\section*{Via pressure with a thin compliant liner: the wrong modulus and the right one}

\subsection*{Statement}

A long cylindrical via of radius $a$ and misfit strain $e$, separated from an unbounded matrix by a bonded liner of thickness $t$, carries the pressure
\begin{equation}
p=\frac{(1+\nu_f)\,e}{C_f+C_m+t/(aM)},
\label{eq:result}
\end{equation}
where
\begin{equation}
C_f=\frac{(1+\nu_f)(1-2\nu_f)}{E_f},\qquad
C_m=\frac{1+\nu_m}{E_m},\qquad
M=\frac{E_l(1-\nu_l)}{(1+\nu_l)(1-2\nu_l)}.
\label{eq:defs}
\end{equation}
Here $E$ is Young's modulus, $\nu$ is Poisson's ratio, and the subscripts $f$, $l$ and $m$ denote the via fill, the liner and the matrix. Equation~\eqref{eq:result} holds to leading order for a liner that is thin, $t\ll a$, and soft, $MC_m\ll1$, and that has no misfit of its own.

The liner enters through its constrained modulus $M$, the ratio of stress to strain at zero lateral strain. \textbf{Putting Young's modulus $E_l$ in its place is wrong.} For $0<\nu_l<1/2$ this slip makes the liner too compliant and the pressure too low. In the model of a copper via with a parylene liner specified below, the pressure comes out too low by 30\,\%.

\subsection*{Premises and common ground}

The fill occupies $r<a$, the liner $a<r<b$ with $b=a+t$, and the matrix $r>b$. All three are homogeneous, isotropic and linearly elastic, with $0\le\nu_l<1/2$; the incompressible liner, $\nu_l=1/2$, is treated as a limit. The interfaces are bonded, so the displacement and the radial stress are continuous across them. Tensile stress is positive, and the pressures at the two interfaces are $p=-\sigma_r(a)$ and $p_b=-\sigma_r(b)$.

The assembly is free of stress at a reference temperature. After a uniform temperature change $\Delta T$, strains are measured from the freely expanded state of the matrix. With constant expansion coefficients $\alpha$, the fill has the isotropic misfit strain
\begin{equation}
e=(\alpha_f-\alpha_m)\,\Delta T ,
\label{eq:misfit}
\end{equation}
which is taken to be positive. The liner is given the expansion coefficient of the matrix. The via is infinitely long and the matrix is unloaded far from it, so the state is one of plane strain, $\varepsilon_z=0$. With the radial displacement $u(r)$, the strains and the equilibrium condition are
\begin{equation}
\varepsilon_r=\frac{du}{dr},\qquad
\varepsilon_\theta=\frac{u}{r},\qquad
r\,\frac{d\sigma_r}{dr}=\sigma_\theta-\sigma_r .
\label{eq:equil}
\end{equation}
In each material these equations and Hooke's law have the Lam\'e solution $u=Ar+B/r$.

In the fill, regularity on the axis removes the $1/r$ term, and the stress is uniform with $\sigma_r=\sigma_\theta=-p$. The condition $\varepsilon_z=e+(\sigma_z+2\nu_f p)/E_f=0$ gives $\sigma_z=-E_fe-2\nu_fp$. Inserting this in $\varepsilon_\theta=e+[\sigma_\theta-\nu_f(\sigma_r+\sigma_z)]/E_f$ yields
\begin{equation}
\frac{u(a)}{a}=(1+\nu_f)\,e-C_f\,p .
\label{eq:fill}
\end{equation}
In the matrix, decay at infinity removes the term linear in $r$. Then $\sigma_\theta=-\sigma_r=p_b\,b^2/r^2$, and
\begin{equation}
\frac{u(b)}{b}=C_m\,p_b .
\label{eq:matrix}
\end{equation}
Without a liner the two expressions are equal and $p_b=p$, so the unlined via has the pressure
\begin{equation}
p_0=\frac{(1+\nu_f)\,e}{C_f+C_m}.
\label{eq:bare}
\end{equation}
The wrong attempt and the mended derivation both start from Eqs.~\eqref{eq:fill} and \eqref{eq:matrix}.

\subsection*{The wrong attempt}

\textbf{The following argument contains a false step, and its result is wrong.}

Because the liner is thin, it passes the pressure on to the matrix, $p_b\simeq p$, and $b\simeq a$ in Eq.~\eqref{eq:matrix}. The outward displacement of the via wall is shared between the opening of the hole in the matrix and the loss $\Delta$ of liner thickness:
\begin{equation}
u(a)=u(b)+\Delta .
\label{eq:compat}
\end{equation}
The liner is a layer of modulus $E_l$ under the compressive stress $p$, so its thickness strain is $-p/E_l$ and
\begin{equation}
\Delta=\frac{p\,t}{E_l}\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Substituting Eqs.~\eqref{eq:fill}, \eqref{eq:matrix} and \eqref{eq:slip} in Eq.~\eqref{eq:compat} and dividing by $a$ gives $(1+\nu_f)e-C_fp=C_mp+pt/(aE_l)$. The solution is
\begin{equation}
p_{\mathrm w}=\frac{(1+\nu_f)\,e}{C_f+C_m+t/(aE_l)}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
This expression has the dimension of a stress, returns to $p_0$ at $t=0$, and decreases as the liner becomes thicker or softer. Equation~\eqref{eq:result} has the same properties, so these checks do not expose the slip.

\subsection*{The symptom}

Equation~\eqref{eq:wrong} does not contain $\nu_l$. It therefore promises the same relief from an incompressible liner as from a compressible one, and it lets the pressure fall to zero as $E_l\to0$. An incompressible liner, however, obeys the bound
\begin{equation}
p\;\ge\;p_{\min}=\frac{(1+\nu_f)\,e}{C_f+(b/a)^2\,C_m},
\label{eq:bound}
\end{equation}
however small its Young's modulus is.

To prove the bound, note that conservation of volume with $\varepsilon_z=0$ requires $du/dr+u/r=0$, so that $u=B/r$ in the liner. With the liner's shear modulus $\mu_l$, Hooke's law gives $\sigma_\theta-\sigma_r=2\mu_l(\varepsilon_\theta-\varepsilon_r)=4\mu_lB/r^2$. Integrating the equilibrium condition from $a$ to $b$ gives
\begin{equation}
p-p_b=2\mu_lB\left(\frac1{a^2}-\frac1{b^2}\right).
\label{eq:drop}
\end{equation}
By Eqs.~\eqref{eq:matrix} and \eqref{eq:drop}, $p_b$, $p$ and $u(a)$ all have the sign of $B$, and Eq.~\eqref{eq:fill} with $e>0$ makes that sign positive. Hence $p_b\le p$, and
\begin{equation}
\frac{u(a)}{a}=\frac{b^2}{a^2}\,\frac{u(b)}{b}
=\frac{b^2}{a^2}\,C_m\,p_b\le\frac{b^2}{a^2}\,C_m\,p .
\end{equation}
Combining this inequality with Eq.~\eqref{eq:fill} gives Eq.~\eqref{eq:bound}.

The wrong result lies below the bound when $t/(aE_l)>(b^2/a^2-1)\,C_m$, that is, when
\begin{equation}
E_lC_m\,(2+t/a)<1 .
\label{eq:violate}
\end{equation}
A thin liner with $E_lC_m\ll1$ meets this condition. The attempt thus lets an incompressible layer lose thickness without pushing the displaced volume anywhere.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:slip}. Hooke's law for the thickness strain of the liner reads
\begin{equation}
\varepsilon_r=\frac{\sigma_r-\nu_l(\sigma_\theta+\sigma_z)}{E_l},
\label{eq:hooke}
\end{equation}
and writing $\varepsilon_r=-p/E_l$ treats the liner as being in uniaxial stress, $\sigma_\theta=\sigma_z=0$. In that state it would spread sideways by $\varepsilon_\theta=\varepsilon_z=\nu_lp/E_l$. The bonding forbids this. The axial strain is zero, and the hoop strain at $r=b$ is that of the matrix, $C_mp_b$. The hoop strain implied by the attempt is $\nu_l/(E_lC_m)$ times the permitted one, a factor that grows without limit as the liner softens.

It is the lateral strains that must be set to zero. The conditions $\varepsilon_\theta=\varepsilon_z=0$ with $\sigma_r=-p$ require
\begin{equation}
\sigma_\theta=\sigma_z=-\frac{\nu_l}{1-\nu_l}\,p ,
\label{eq:lateral}
\end{equation}
and Eq.~\eqref{eq:hooke} becomes
\begin{equation}
\varepsilon_r=-\frac{p}{E_l}\left(1-\frac{2\nu_l^2}{1-\nu_l}\right)=-\frac{p}{M}.
\label{eq:constrained}
\end{equation}
The attempt lost the second term in the bracket, which is the Poisson expansion across the thickness caused by the two lateral compressive stresses.

\subsection*{The mended derivation}

Introduce the Lam\'e constants of the liner, $\mu_l=E_l/[2(1+\nu_l)]$ and $\lambda_l=M\nu_l/(1-\nu_l)$, for which $M=\lambda_l+2\mu_l$. In plane strain,
\begin{equation}
\sigma_r=M\varepsilon_r+\lambda_l\varepsilon_\theta,\qquad
\sigma_\theta=\lambda_l\varepsilon_r+M\varepsilon_\theta .
\label{eq:liner}
\end{equation}
The hoop strain is $C_mp_b$ at the outer face and changes across the liner by an amount of order $(t/a)\,\varepsilon_r$. Since $\lambda_l<M$, the term $\lambda_l\varepsilon_\theta$ contributes to $\sigma_r$ at the relative orders $MC_m$ and $t/a$, both small by premise. By Eq.~\eqref{eq:equil}, $\sigma_r$ itself changes across the liner by a fraction of order $t/a$. To leading order, therefore, $p_b=p$, Eq.~\eqref{eq:constrained} applies, and Eq.~\eqref{eq:slip} is replaced by
\begin{equation}
\Delta=\frac{p\,t}{M}.
\label{eq:mended}
\end{equation}
Equation~\eqref{eq:compat} now reads
\begin{equation}
(1+\nu_f)\,e-C_f\,p=C_m\,p+\frac{t}{aM}\,p ,
\end{equation}
and its solution is Eq.~\eqref{eq:result}. The fill, the liner and the matrix act as three compliances in series.

The solution for a liner of any thickness and stiffness confirms this ordering of terms. Put $k_l=\lambda_l+\mu_l$, so that $M=k_l+\mu_l$. With $u=Ar+B/r$, Eq.~\eqref{eq:liner} gives
\begin{equation}
\varepsilon_\theta=A+\frac{B}{r^2},\qquad
\sigma_r=2k_lA-\frac{2\mu_lB}{r^2}.
\end{equation}
At $r=b$ these equal $C_mp_b$ and $-p_b$. Eliminating $A$ gives $B/b^2=p_b(1+2k_lC_m)/(2M)$. Between $r=b$ and $r=a$ the quantity $B/r^2$ increases by $g\,p_b$, where
\begin{equation}
g=\frac{t}{aM}\left(1+\frac{t}{2a}\right)(1+2k_lC_m).
\label{eq:g}
\end{equation}
At the via wall, then, $u(a)/a=(C_m+g)\,p_b$ and $p=(1+2\mu_lg)\,p_b$. Equation~\eqref{eq:fill} turns these into the full solution
\begin{equation}
p_{\mathrm{full}}=\frac{(1+\nu_f)\,e}{C_f+\dfrac{C_m+g}{1+2\mu_lg}} .
\label{eq:full}
\end{equation}
Let $t/a\to0$ and $MC_m\to0$ with $t/(aM)$ held fixed. Because $k_l$ and $\mu_l$ are both smaller than $M$, it follows that $g\to t/(aM)$ and $2\mu_lg\to0$, and Eq.~\eqref{eq:full} reduces to Eq.~\eqref{eq:result}. In the other limit, $\nu_l\to1/2$ at fixed $E_l$, one finds $g\to(b^2/a^2-1)\,C_m$. The second term in the denominator is then smaller than $(b/a)^2C_m$, in agreement with Eq.~\eqref{eq:bound}.

\subsection*{Size of the error}

Define the modulus ratio $m$ and the relative liner compliance $x$ by
\begin{equation}
m=\frac{M}{E_l}=1+\frac{2\nu_l^2}{(1+\nu_l)(1-2\nu_l)},\qquad
x=\frac{t}{aM\,(C_f+C_m)} .
\end{equation}
Then $p=p_0/(1+x)$ and $p_{\mathrm w}=p_0/(1+mx)$, and the relative error of the attempt is
\begin{equation}
\delta=\frac{p_{\mathrm w}-p}{p}=-\frac{(m-1)\,x}{1+mx}.
\label{eq:error}
\end{equation}
It is independent of the misfit, vanishes for $\nu_l=0$, and is negative for $0<\nu_l<1/2$. At fixed $\nu_l$ in this range, its magnitude rises monotonically with $x$ towards $1-1/m=2\nu_l^2/(1-\nu_l)$.

\paragraph{Copper via with a parylene liner.}
Take $a=5000$~nm, $t=250$~nm and $\Delta T=100$~K. For copper the compiled room-temperature elastic constants are $c_{11}=168.3$~GPa, $c_{12}=121.2$~GPa and $c_{44}=75.7$~GPa (Blaschke), and the compiled expansion coefficient is $\alpha_f=16.5$~ppm/K (Kaye and Laby). The fill is modelled as an isotropic solid with the bulk modulus $\kappa=(c_{11}+2c_{12})/3$ and the mean $G$ of the Voigt and Reuss shear moduli,
\begin{equation}
G=\frac12\left[\frac{c_{11}-c_{12}+3c_{44}}{5}
+\frac{5\,(c_{11}-c_{12})\,c_{44}}{4c_{44}+3\,(c_{11}-c_{12})}\right].
\end{equation}
This gives $E_f=9\kappa G/(3\kappa+G)=128$~GPa and $\nu_f=(3\kappa-2G)/(6\kappa+2G)=0.345$.

The parylene liner is represented by a model solid with the assumed values $E_l=3$~GPa and $\nu_l=0.4$ and, as before, no misfit. The matrix is a model semiconductor substrate with the assumed values $E_m=130$~GPa, $\nu_m=0.28$ and $\alpha_m=3$~ppm/K. The results below are those of this model.

The misfit is $e=0.135$\,\%, and the stiffnesses of fill and matrix are $1/C_f=305$~GPa and $1/C_m=102$~GPa. The constrained modulus is $M=6.43$~GPa, so that $m=2.14$ and $x=0.593$. The two small parameters are $t/a=0.050$ and $MC_m=0.063$.

The unlined via has $p_0=138$~MPa. The liner lowers this to $p=86.9$~MPa, a relief of 37.2\,\%. The wrong attempt gives $p_{\mathrm w}=60.9$~MPa and claims a relief of 56.0\,\%. Its pressure is too low by 25.9~MPa, or 29.8\,\%. The tensile hoop stress in the matrix at $r=b$ equals $p$ to leading order and is underestimated by the same fraction.

Both signs of the slip appear in these numbers. The attempt needs a hoop strain in the liner that is 13.5 times what the matrix permits, and it omits lateral compressive stresses of 57.9~MPa, given by Eq.~\eqref{eq:lateral}. For an incompressible liner of the same $E_l$ it would still give 60.9~MPa, whereas Eq.~\eqref{eq:bound} requires at least 128~MPa.

The full solution, Eq.~\eqref{eq:full}, gives 84.1~MPa. Equation~\eqref{eq:result} exceeds it by 3.3\,\%, and the wrong attempt falls short of it by 27.5\,\%. The table repeats the comparison for two other thicknesses and two other assumed Poisson ratios, at the same $E_l$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (nm) & $\nu_l$ & $m$ & $p_{\mathrm w}$ (MPa), wrong & $p$ (MPa) & $p_{\mathrm{full}}$ (MPa) & $\delta$ (\%)\\
\hline
100 & 0.4 & 2.14 & 91.7 & 111.8 & 110.0 & $-18.0$\\
250 & 0.4 & 2.14 & 60.9 & 86.9 & 84.1 & $-29.8$\\
500 & 0.4 & 2.14 & 39.1 & 63.3 & 60.2 & $-38.3$\\
250 & 0.3 & 1.35 & 60.9 & 71.2 & 70.3 & $-14.4$\\
250 & 0.45 & 3.79 & 60.9 & 103.6 & 98.8 & $-41.2$\\
\hline
\end{tabular}
\end{center}

In every row the wrong pressure lies below the full solution, and more than five times as far from it as the pressure from Eq.~\eqref{eq:result}.

How much does the choice of modulus matter as the liner goes from $\nu_l=0$ towards incompressibility? The plot of the three pressures against $\nu_l$, at $t=250$~nm, $a=5000$~nm and $E_l=3$~GPa, shows that the wrong one stays at 60.9~MPa, while the full solution starts near that value and climbs to about $p_{\min}=128$~MPa. Equation~\eqref{eq:result} follows this rise and overshoots most close to $\nu_l=1/2$, where the premise $MC_m\ll1$ fails and $p$ tends to the unlined value $p_0$.

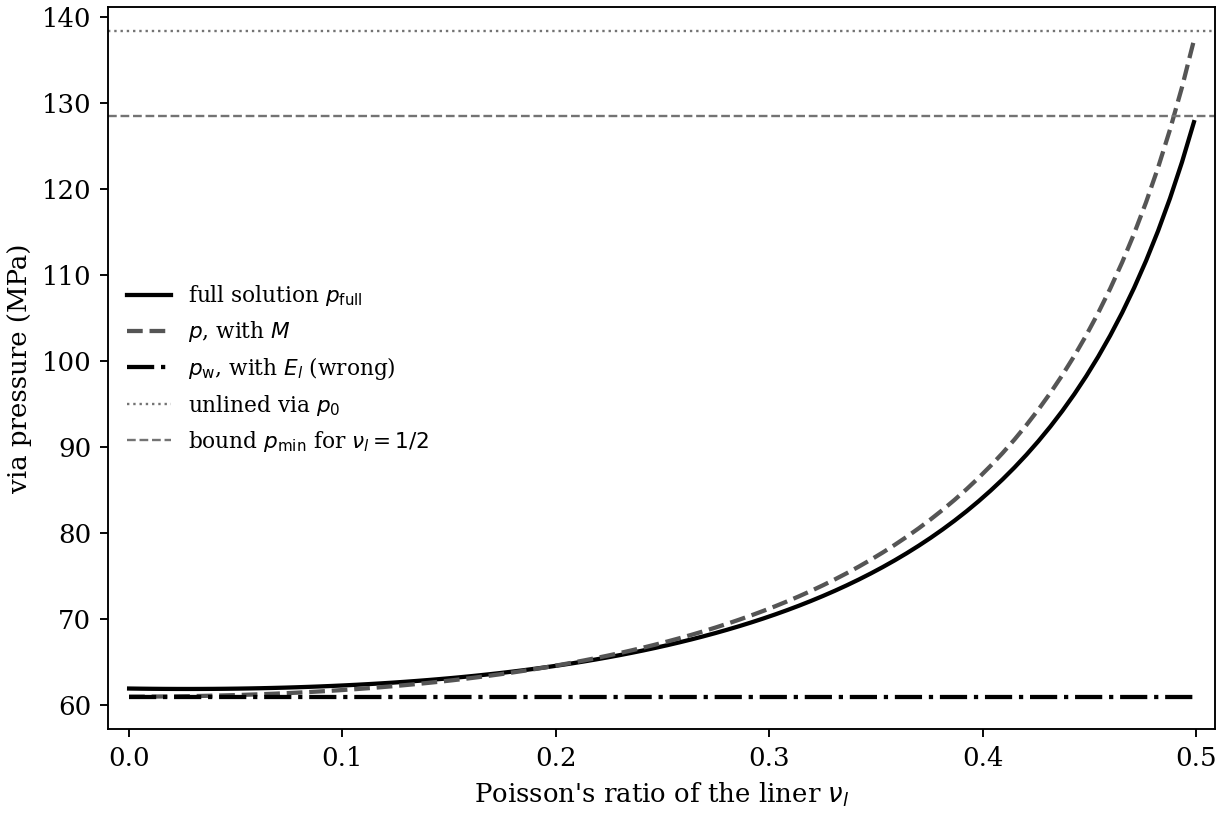

When the formula is used to size a liner, the slip gives a thickness that is too small by the factor $m$. Halving the pressure requires $x=1$, that is, $t=aM(C_f+C_m)=422$~nm. The wrong formula asks for $t=aE_l(C_f+C_m)=197$~nm. By Eq.~\eqref{eq:result}, a liner of that thickness leaves the pressure at $p_0/(1+1/m)=94.3$~MPa instead of the intended 69.2~MPa.